\paragraph{The claim.} A seismic mass $m$ with natural frequency $\omega_0$ and quality factor $Q$ sits in a force-feedback loop closed by a quantiser. Behind the loop an ideal low-pass filter keeps $0\le\omega\le W$. For white quantisation error, high loop gain and a compensator that is flat in band, the noise power in that band is proportional to
\begin{equation}
S(W)=\omega_0^4W-\Bigl(2-\frac1{Q^2}\Bigr)\frac{\omega_0^2W^3}{3}+\frac{W^5}{5}.
\end{equation}
One bit means a halving of the rms noise at fixed full-scale signal, so halving $W$ gains
\begin{equation}
B(W)=\tfrac12\log_2\frac{S(W)}{S(W/2)}
\end{equation}
bits. This tends to $\tfrac12$ for $W\ll\omega_0$ and to $\tfrac52$ for $W\gg\omega_0$.

\paragraph{On ``proportional to''.} Time dependence is $e^{i\omega t}$. The mass responds to a force $F$ with displacement $F/(mP)$, where
\begin{equation}
P(\omega)=\omega_0^2-\omega^2+\frac{i\omega\omega_0}{Q}.
\end{equation}
A flat compensator makes the loop gain $L=K/P$ with constant $K>0$. The quantiser is replaced by an added error $e_n$ of zero mean and variance $\sigma^2$, uncorrelated from sample to sample. With sampling interval $T$, its one-sided density is $\sigma^2T/\pi$ on $0\le\omega\le\pi/T$. The error reaches the output through $1/(1+L)=P/(K+P)$, which becomes $P/K$ when $|P|\ll K$ throughout the band. Since
\begin{equation}
|P|^2=\omega_0^4-\Bigl(2-\frac1{Q^2}\Bigr)\omega_0^2\omega^2+\omega^4,
\end{equation}
integration gives the noise power with its prefactor:
\begin{equation}
N(W)=\frac{\sigma^2T}{\pi K^2}\,S(W).
\end{equation}

\paragraph{On a small loop that does this.} Two stored samples suffice. Let $Q>\tfrac12$, $\gamma=\omega_0/(2Q)$ and $\omega_d=\sqrt{\omega_0^2-\gamma^2}$. Just after each sampling instant $nT$ the feedback gives the mass a short kick of momentum $-Jy_n$, where $y_n$ is the output. A unit kick displaces the mass by $e^{-\gamma t}\sin(\omega_dt)/(m\omega_d)$ after a time $t$. Without an input force the sampled positions therefore obey
\begin{equation}
x_n=a_1x_{n-1}-a_2x_{n-2}-\beta Jy_{n-1},
\end{equation}
\begin{equation}
a_1=2e^{-\gamma T}\cos\omega_dT,\quad a_2=e^{-2\gamma T},\quad
\beta=\frac{e^{-\gamma T}\sin\omega_dT}{m\omega_d}.
\end{equation}
Take $0<\omega_dT<\pi$, so that $\beta>0$, and choose a two-tap compensator:
\begin{equation}
y_n=\frac{a_1x_n-a_2x_{n-1}}{\beta J}+e_n.
\end{equation}
For a loop that starts from rest, substitution confirms the solution
\begin{equation}
x_n=-\beta J\,e_{n-1},\qquad y_n=e_n-a_1e_{n-1}+a_2e_{n-2}.
\end{equation}
The sampled position contains one past error; the output contains the present error and two past ones. No high-gain approximation has been made.

\paragraph{On the noise integral.} The error passes through $D(\omega)=1-a_1e^{-i\omega T}+a_2e^{-2i\omega T}$. Integrating $|D|^2$ gives the closed form
\begin{equation}
\begin{split}
N_2(W)=\frac{\sigma^2}{\pi}\bigl[&(1+a_1^2+a_2^2)\,WT\\
&-2a_1(1+a_2)\sin WT+a_2\sin 2WT\bigr].
\end{split}
\end{equation}
At $WT=\pi$ it equals $(1+a_1^2+a_2^2)\sigma^2$, the sum of the squared taps times $\sigma^2$.

\paragraph{On the link with the general statement.} Factoring $D$ over the two poles of the mass gives
\begin{equation}
\begin{split}
|D|^2=4a_2&\,[\cosh\gamma T-\cos(\omega-\omega_d)T]\\
&\times[\cosh\gamma T-\cos(\omega+\omega_d)T].
\end{split}
\end{equation}
For $T\to0$ at fixed $\omega$, each bracket tends to $\tfrac12T^2[\gamma^2+(\omega\mp\omega_d)^2]$. The product of the two sums is $|P|^2$, so $|D|^2\to T^4|P|^2$. The small loop thus has
\begin{equation}
K=\frac1{T^2},\qquad N_2(W)\to\frac{\sigma^2T^5}{\pi}S(W).
\end{equation}

\paragraph{On the signal.} A force of amplitude $F$ adds sampled positions of amplitude $F/(mP)$, and the loop turns them into an output of amplitude
\begin{equation}
Y_F=\frac{D\,(a_1-a_2e^{-i\omega T})}{\beta J}\,\frac{F}{mP}\;\to\;\frac{FT}{J}\qquad(T\to0).
\end{equation}
The limit does not depend on $\omega$: the mean feedback force balances the input.

\paragraph{On the numbers.} Take $\omega_0/2\pi=20$ Hz and $W/2\pi=200$ Hz, with an assumed $Q=5$ and an assumed sampling rate $1/T=20$ kHz. As a function of $\omega^2$, $|P|^2$ is a convex parabola, so its maximum over the band lies at an end. The ratio $K/|P|$ is 2.53 × 10⁴ at $\omega=0$ and 256 at $\omega=W$; the second value is the smallest in the band. At $\omega=W$ the signal response $|Y_F|$ is 1.004 times $FT/J$.

The rms noise in the band is 2.454 × 10⁻⁴ times $\sigma$ from the closed form and 2.456 × 10⁻⁴ times $\sigma$ from $S(W)$ with $K=1/T^2$. The bits gained by halving the band are:

\begin{center}
\begin{tabular}{lll}
$W/2\pi$ before halving & from $S(W)$ & from $N_2(W)$\\
\hline
2 Hz & 0.4965 & 0.4965\\
20 Hz & 0.1823 & 0.1823\\
200 Hz & 2.5708 & 2.5706
\end{tabular}
\end{center}

\paragraph{On ``far below'' and ``far above''.} The gain does not climb steadily from $\tfrac12$ to $\tfrac52$ in this example. Put $v=W/\omega_0$ and $a=2-1/Q^2$. Expanding the ratio of the two integrals gives
\begin{equation}
B\simeq\frac12-\frac{a\,v^2}{8\ln2}\quad(v\to0),\qquad
B\simeq\frac52+\frac{5a}{2v^2\ln2}\quad(v\to\infty).
\end{equation}
For $Q>1/\sqrt2$ the coefficient $a$ is positive. The gain then leaves $\tfrac12$ downwards and approaches $\tfrac52$ from above. At $v=10$ the second expansion gives 2.5707 bits.

The dip has a direct reading. Halving the band gains less than half a bit when the discarded upper half holds less noise than the retained lower half. At $\omega_0$ the density $|P|^2$ is $\omega_0^4/Q^2$, against $\omega_0^4$ at zero frequency. With $W=\omega_0$ the discarded half contains this region of low noise, and the table shows the small gain that results.

The plot below shows $B(W)$ from $S(W)$ against the band edge before halving, with $\omega_0/2\pi=20$ Hz held fixed, for $Q=5$ and for $Q=1/\sqrt2$, where $a=0$. At the higher $Q$ the gain dips well below $\tfrac12$ near $\omega_0$, then climbs past $\tfrac52$ and returns towards it from above. At $Q=1/\sqrt2$ it rises steadily from one limit to the other.

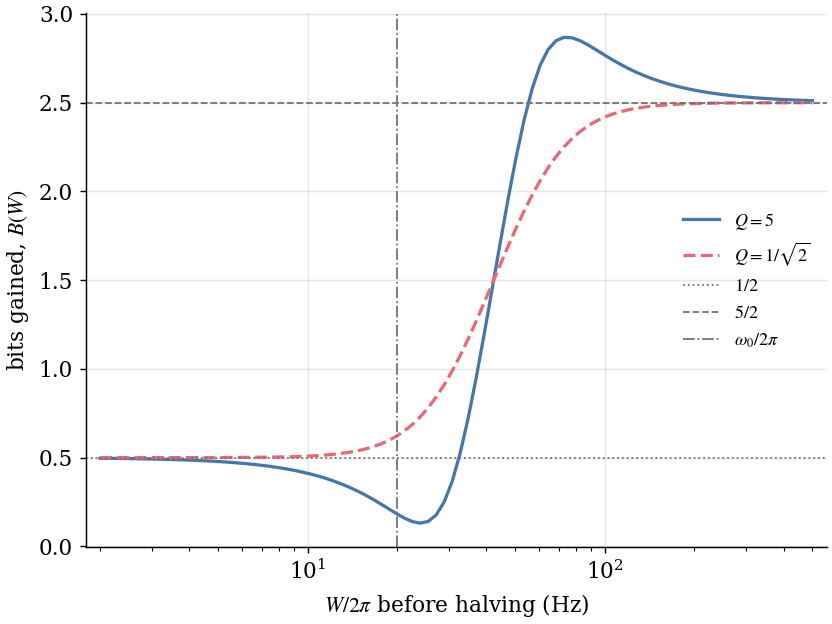

\paragraph{On halving $W$ versus doubling the sampling rate.} These are different operations. Let $\sigma$, $W$ and the mean feedback force per unit output, which is $J/T$ in the small loop, stay fixed while $T$ is halved. If $K$ also stays fixed, $N\propto T$ and the gain is $\tfrac12$ bit for every $W$ within the high-gain premise. If the compensator is retuned as in the small loop, $K=1/T^2$ and $N_2\propto T^5$ as $T\to0$. The gain is then $\tfrac52$ bits, even for a band below $\omega_0$. For $W=\omega_0$ the closed form gives 2.4995 bits when the rate rises from 20 kHz to 40 kHz, whereas halving $W$ from the same start gives 0.1823 bits. The $W$-dependence of $S$ describes a change of the output filter with the loop left untouched.